\section{Born charges and the total LO--TO splitting}

The lattice part of an oxide's permittivity comes from ions that carry dynamical charge. These charges also fix the total amount by which the long-range electric field raises the squared frequencies of the polar modes. For a symmetry-fixed principal axis $a$ the relation is
\begin{equation}
\sum_{j}\left(\omega_{\mathrm{LO},j}^2-\omega_{\mathrm{TO},j}^2\right)
=\frac{e^2}{\varepsilon_0\,\varepsilon_{\infty,a}V}
\sum_i\sum_b\frac{\left(Z^*_{i,ab}\right)^2}{M_i},
\label{eq:result}
\end{equation}
where $j$ runs over the modes polar along $a$. The force constants do not appear on the right-hand side. The derivation compares two dynamical matrices, one without and one with a longitudinal field, and takes the difference of their traces.

\subsection{Premises and conventions}

SI units are used, and $e>0$ is the elementary charge. The crystal is an insulator without free charge. Its primitive cell has volume $V$ and contains ions $i$ of mass $M_i$. The Cartesian displacement of ion $i$ along $b$ is $u_{ib}$. The strain is held at zero, and the motion is harmonic with time factor $\mathrm{e}^{-\mathrm{i}\omega t}$. The electrons follow the ions and the field adiabatically.

To second order in the displacements and the macroscopic field $\mathbf E$, the electric enthalpy per cell is
\begin{equation}
\mathcal F=\frac12\sum_{ib,jc}u_{ib}\Phi_{ib,jc}u_{jc}
-e\sum_{i}\sum_{c,b}E_c Z^*_{i,cb}u_{ib}
-\frac{\varepsilon_0V}{2}\sum_{c,d}E_c\chi_{cd}E_d .
\label{eq:enthalpy}
\end{equation}
Here $\Phi$ is the real symmetric matrix of force constants at zero macroscopic field, and $\chi$ is the electronic susceptibility at fixed ions. The tensor $\varepsilon_\infty=1+\chi$ is the corresponding relative permittivity. The first index of the Born charge $Z^*_{i,cb}$ belongs to the field or polarization, the second to the displacement. The charge is a pure number in units of $e$.

The polarization and the force on an ion are derivatives of the same function:
\begin{align}
P_c&=-\frac1V\frac{\partial\mathcal F}{\partial E_c}
=\frac eV\sum_{i,b}Z^*_{i,cb}u_{ib}+\varepsilon_0\sum_d\chi_{cd}E_d,
\label{eq:pol}\\
F_{ib}&=-\frac{\partial\mathcal F}{\partial u_{ib}}
=-\sum_{jc}\Phi_{ib,jc}u_{jc}+e\sum_cE_cZ^*_{i,cb}.
\label{eq:force}
\end{align}
The charge that produces polarization is therefore also the charge on which the field acts.

Four further premises enter.
\begin{enumerate}
\item The modes are taken in the limit of wave vector $\mathbf q=q\mathbf n$ with $q\to0$ at fixed direction $\mathbf n$. Retardation is left out, so $\mathbf E$ is curl-free. The coefficients in \eqref{eq:enthalpy}, defined at fixed macroscopic field, are continuous at $q=0$.
\item A rigid translation changes neither the energy at zero field nor the polarization. Hence $\sum_j\Phi_{ib,jc}=0$ and $\sum_iZ^*_{i,cb}=0$.
\item The point group of the crystal contains a mirror plane normal to $a$ or a twofold axis along $a$. This operation is called $S$.
\item At zero field, every mode that carries a dipole moment has $\omega^2>0$.
\end{enumerate}

\subsection{Mass-weighted equation of motion}

Define
\begin{equation}
w_{ib}=\sqrt{M_i}\,u_{ib},\qquad
D_{ib,jc}=\frac{\Phi_{ib,jc}}{\sqrt{M_iM_j}},\qquad
s^{(c)}_{ib}=\frac{Z^*_{i,cb}}{\sqrt{M_i}} .
\label{eq:defs}
\end{equation}
Newton's law $-M_i\omega^2u_{ib}=F_{ib}$, divided by $-\sqrt{M_i}$, becomes
\begin{equation}
\omega^2w=Dw-e\sum_cE_c\,s^{(c)} .
\label{eq:eom}
\end{equation}
The ionic part of the polarization is $(e/V)\,s^{(c)}\!\cdot w$. For the chosen axis, write $s=s^{(a)}$.

\subsection{What the symmetry separates}

At $q=0$ the operation $S$ permutes ions of equal mass and reflects or rotates their displacement vectors. It acts on $w$ as an orthogonal matrix. Applying it twice gives the identity, up to a lattice translation that leaves a $q=0$ pattern unchanged. The space of patterns is thus an orthogonal sum of an even and an odd class. Since $S$ leaves the energy unchanged, $D$ does not mix the classes.

A mirror normal to $a$ reverses $P_a$ and preserves the perpendicular components of $\mathbf P$. A twofold rotation about $a$ does the opposite. In both cases $P_a$ and the perpendicular components have opposite parity. Call $\mathcal A$ the class with the parity of $P_a$, and $\mathcal B$ the other class. Then
\begin{equation}
s^{(c)}\!\cdot w=0\quad\text{for } w\in\mathcal A,\ c\neq a,
\qquad
s\cdot w=0\quad\text{for } w\in\mathcal B .
\label{eq:classes}
\end{equation}
The second relation says that $s$ itself lies in $\mathcal A$. The same parity argument, applied to the last term of \eqref{eq:enthalpy}, gives $\chi_{ac}=0$ for $c\neq a$. The axis $a$ is therefore a principal axis of $\varepsilon_\infty$, with principal value $\varepsilon_{\infty,a}$.

\subsection{The transverse and longitudinal matrices}

A curl-free plane-wave field points along its wave vector, $\mathbf E=E\mathbf n$. Without free charge, Gauss's law requires $\mathbf n\cdot(\varepsilon_0\mathbf E+\mathbf P)=0$. With \eqref{eq:pol} this reads
\begin{equation}
\varepsilon_0\left(\mathbf n\cdot\varepsilon_\infty\mathbf n\right)E
+\frac eV\sum_c n_c\,s^{(c)}\!\cdot w=0 .
\label{eq:gauss}
\end{equation}

\paragraph{Transverse case.} Let $\mathbf n$ be perpendicular to $a$ and let $w$ lie in $\mathcal A$. The sum in \eqref{eq:gauss} contains components $c\neq a$ alone, and these vanish by \eqref{eq:classes}. Hence $E=0$, and \eqref{eq:eom} reduces to
\begin{equation}
\omega^2w=Dw,\qquad w\in\mathcal A .
\label{eq:to}
\end{equation}
Any dipole moment of such a mode points along $a$, perpendicular to the wave vector. The TO frequencies for polarization along $a$ are thus the zero-field frequencies.

\paragraph{Longitudinal case.} Let $\mathbf n$ point along $a$. Equation \eqref{eq:gauss} gives
\begin{equation}
E_a=-\frac{e}{\varepsilon_0\varepsilon_{\infty,a}V}\,s\cdot w .
\label{eq:field}
\end{equation}
The field opposes the ionic polarization, and the electrons reduce it by the factor $\varepsilon_{\infty,a}$. Substitution into \eqref{eq:eom} yields
\begin{equation}
\omega^2w=D_{\mathrm L}w,\qquad
D_{\mathrm L}=D+g\,ss^{\mathsf T},\qquad
g=\frac{e^2}{\varepsilon_0\varepsilon_{\infty,a}V} .
\label{eq:lo}
\end{equation}
The two minus signs combine to a positive addition of rank one. Since $s$ lies in $\mathcal A$, the matrix $D_{\mathrm L}$ also keeps the two classes apart.

\subsection{Selecting the polar modes}

Some modes in $\mathcal A$ have no moment and must be separated from the polar ones. Consider an eigenspace of $D$ within $\mathcal A$. If the projection of $s$ onto it is nonzero, take the normalized projection as one basis vector. The other basis vectors, chosen orthogonal to it, are then orthogonal to $s$. If the projection vanishes, all basis vectors are orthogonal to $s$.

A basis vector $v$ with $s\cdot v=0$ satisfies $D_{\mathrm L}v=Dv$. Its frequency is the same in both cases, and it contributes nothing to a difference. This includes rigid translations: for a translation along $b$ the overlap is
\begin{equation}
\sum_i\frac{Z^*_{i,ab}}{\sqrt{M_i}}\sqrt{M_i}=\sum_iZ^*_{i,ab}=0 .
\label{eq:acoustic}
\end{equation}

The remaining vectors $e_1,\dots,e_n$ have distinct eigenvalues $\omega_{\mathrm{TO},j}^2$ and nonzero overlaps $f_j=s\cdot e_j$. They span a space that contains $s$ and that both matrices map into itself. In this space
\begin{equation}
s=\sum_{j=1}^nf_je_j,\qquad
(D_{\mathrm L})_{jk}=\omega_{\mathrm{TO},j}^2\delta_{jk}+g f_jf_k .
\label{eq:polar}
\end{equation}
The $n$ eigenvalues of the second matrix are the $\omega_{\mathrm{LO},j}^2$. A LO eigenvector is in general a mixture of several TO eigenvectors, because the term $gf_jf_k$ has off-diagonal elements.

\subsection{The trace}

The trace of a symmetric matrix is the sum of its eigenvalues. Taking it in \eqref{eq:polar} gives
\begin{equation}
\sum_{j=1}^n\omega_{\mathrm{LO},j}^2
=\sum_{j=1}^n\omega_{\mathrm{TO},j}^2+g\sum_{j=1}^nf_j^2 .
\label{eq:trace}
\end{equation}
The vectors $e_j$ are orthonormal, so the last sum is the squared length of $s$:
\begin{equation}
\sum_{j=1}^nf_j^2=s\cdot s=\sum_i\sum_b\frac{(Z^*_{i,ab})^2}{M_i}.
\label{eq:length}
\end{equation}
Inserting \eqref{eq:length} and the value of $g$ into \eqref{eq:trace} proves \eqref{eq:result}. No pairing of individual LO and TO modes is needed, since each set is summed separately. A change of $\Phi$ within the premises, at fixed $Z^*$, $\varepsilon_{\infty,a}$, $V$ and $M_i$, leaves the total unchanged.

\subsection{Connection with the permittivity}

Apply a uniform field $E_a$ at a frequency $\omega$ different from every $\omega_{\mathrm{TO},j}$. The component of \eqref{eq:eom} along $e_j$ gives
\begin{equation}
w_j=\frac{eE_af_j}{\omega_{\mathrm{TO},j}^2-\omega^2}.
\end{equation}
The ionic polarization $(e/V)\sum_jf_jw_j$ then leads to the relative permittivity
\begin{equation}
\varepsilon_a(\omega)=\varepsilon_{\infty,a}
+\frac{e^2}{\varepsilon_0V}\sum_{j=1}^n
\frac{f_j^2}{\omega_{\mathrm{TO},j}^2-\omega^2}.
\label{eq:eps}
\end{equation}
The matrix determinant lemma, applied to the rank-one term in \eqref{eq:polar}, states that
\begin{equation}
\frac{\det(D_{\mathrm L}-\omega^2)}{\det(D-\omega^2)}
=1+g\sum_{j=1}^n\frac{f_j^2}{\omega_{\mathrm{TO},j}^2-\omega^2}
=\frac{\varepsilon_a(\omega)}{\varepsilon_{\infty,a}},
\end{equation}
with both determinants taken in the polar space. Writing them as products of eigenvalues gives
\begin{equation}
\frac{\varepsilon_a(\omega)}{\varepsilon_{\infty,a}}
=\prod_{j=1}^n\frac{\omega_{\mathrm{LO},j}^2-\omega^2}
{\omega_{\mathrm{TO},j}^2-\omega^2}.
\label{eq:product}
\end{equation}
The coefficient of $\omega^{-2}$ in the formal expansion of \eqref{eq:product} at large $\omega$ is $-\sum_j(\omega_{\mathrm{LO},j}^2-\omega_{\mathrm{TO},j}^2)$. The same coefficient from \eqref{eq:eps}, divided by $\varepsilon_{\infty,a}$, is $-g\sum_jf_j^2$. Their equality is a second derivation of the sum rule.

At $\omega=0$, by contrast, \eqref{eq:eps} weights each $f_j^2$ by $1/\omega_{\mathrm{TO},j}^2$. The static permittivity therefore depends on the force constants even when the total splitting is fixed.

\subsection{Illustration: SrTiO$_3$ with anomalous Ti and O charges}

Take cubic SrTiO$_3$ with $a$ along a cube edge. The cell contains one Sr, one Ti and three O ions. One oxygen, O$_\parallel$, has its Ti--O bonds along $a$; the other two, O$_\perp$, have them perpendicular to $a$. Mirror planes normal to the cube edges pass through every ion site and make each Born tensor diagonal. With lattice constant $\ell$ and $V=\ell^3$, the sum rule becomes
\begin{equation}
\sum_j\left(\omega_{\mathrm{LO},j}^2-\omega_{\mathrm{TO},j}^2\right)
=\frac{e^2}{\varepsilon_0\varepsilon_\infty\ell^3}
\left[\frac{Z_{\mathrm{Sr}}^2}{M_{\mathrm{Sr}}}
+\frac{Z_{\mathrm{Ti}}^2}{M_{\mathrm{Ti}}}
+\frac{Z_\parallel^2+2Z_\perp^2}{M_{\mathrm O}}\right].
\label{eq:sto}
\end{equation}

The compiled values are $\ell=3.905$~\AA{} at room temperature (Zhang 2017) and $\varepsilon_\infty=5.2$ (Pishtshev 2010). The masses of Sr, Ti and O are 87.62, 47.867 and 15.999~amu. The Born charges are assumed model parameters: $Z_{\mathrm{Sr}}=2.5$, $Z_{\mathrm{Ti}}=7.2$, $Z_\parallel=-5.7$ and $Z_\perp=-2.0$. They satisfy $Z_{\mathrm{Sr}}+Z_{\mathrm{Ti}}+Z_\parallel+2Z_\perp=0$. The results below are those of this model.

With $\nu=\omega/2\pi$, equation \eqref{eq:sto} gives
\begin{equation}
\sum_j\left(\nu_{\mathrm{LO},j}^2-\nu_{\mathrm{TO},j}^2\right)
=526\ \mathrm{THz}^2 ,
\end{equation}
whose square root is 22.9~THz. The O$_\parallel$ ion supplies 55.1\% of the total and Ti supplies 29.4\%. The nominal ionic charges $+2$, $+4$ and $-2$, inserted into the same bracket, give a total smaller by a factor of 3.26.

To show the independence of the force constants, let the two O$_\perp$ ions move together with displacement $u_\perp$. Their counter-motion along $a$ has no moment. It changes sign under a fourfold rotation about $a$, while the joint motion does not, so the two do not mix. Assume the spring energy per cell
\begin{equation}
U=\frac{K_1}{2}(u_{\mathrm{Ti}}-u_\parallel)^2
+\frac{K_2}{2}(u_{\mathrm{Ti}}-u_\perp)^2
+\frac{K_3}{2}(u_{\mathrm{Sr}}-u_\perp)^2 ,
\end{equation}
with assumed constants $K_2=100$~N/m and $K_3=50$~N/m. In a static field $E$, force balance on O$_\parallel$, on Ti and O$_\parallel$ together, and on Sr gives
\begin{align}
K_1(u_\parallel-u_{\mathrm{Ti}})&=eZ_\parallel E,\\
K_2(u_{\mathrm{Ti}}-u_\perp)&=e(Z_{\mathrm{Ti}}+Z_\parallel)E,\\
K_3(u_{\mathrm{Sr}}-u_\perp)&=eZ_{\mathrm{Sr}}E .
\end{align}
At equilibrium the work expression $eE\sum_iZ_iu_i$ equals $2U$. Dividing it by $\varepsilon_0VE^2$ gives the ionic part of the permittivity:
\begin{equation}
\varepsilon(0)=\varepsilon_\infty+\frac{e^2}{\varepsilon_0V}
\left[\frac{Z_\parallel^2}{K_1}
+\frac{(Z_{\mathrm{Ti}}+Z_\parallel)^2}{K_2}
+\frac{Z_{\mathrm{Sr}}^2}{K_3}\right].
\label{eq:static}
\end{equation}

The stiff model has an assumed $K_1=100$~N/m. In the soft model, \eqref{eq:static} is solved for $K_1$ so that $\varepsilon(0)$ equals the compiled room-temperature value 310 (Hong 2013); this gives $K_1=5.31$~N/m. Diagonalizing $D$ and $D_{\mathrm L}$ for both models yields the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Stiff model & Soft model\\
\hline
$\varepsilon(0)$ & 28.2 & 310\\
$\nu_{\mathrm{TO},1}$ (THz) & 3.59 & 2.26\\
$\nu_{\mathrm{TO},2}$ (THz) & 9.00 & 4.01\\
$\nu_{\mathrm{TO},3}$ (THz) & 12.1 & 9.88\\
$\nu_{\mathrm{LO},1}$ (THz) & 3.89 & 3.78\\
$\nu_{\mathrm{LO},2}$ (THz) & 9.00 & 7.67\\
$\nu_{\mathrm{LO},3}$ (THz) & 25.9 & 23.9\\
$\sum_j(\nu_{\mathrm{LO},j}^2-\nu_{\mathrm{TO},j}^2)$ (THz$^2$) & 526 & 526\\
\hline
\end{tabular}
\end{center}

Softening the Ti--O$_\parallel$ spring lowers the first TO frequency and raises the static permittivity. The last row is the same for both models and equals the value obtained from the Born charges.

The trace of the rank-one term fixes the total splitting whatever the force constants, while the static permittivity weights each mode by $1/\omega_{\mathrm{TO},j}^2$. The figure shows both quantities against $K_1$, each divided by its value in the stiff model, with the Born charges, $\varepsilon_\infty$, $K_2=100$~N/m and $K_3=50$~N/m held fixed. From the stiff to the soft model $\varepsilon(0)$ grows by a factor of 11.0, but the total from the diagonalized matrices stays constant.

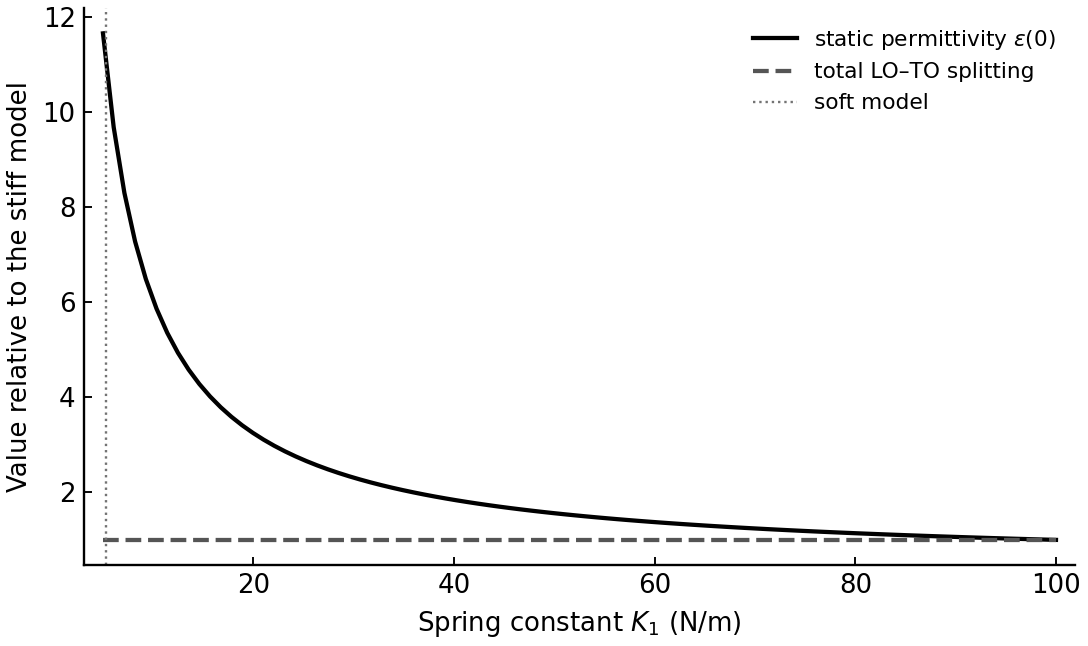

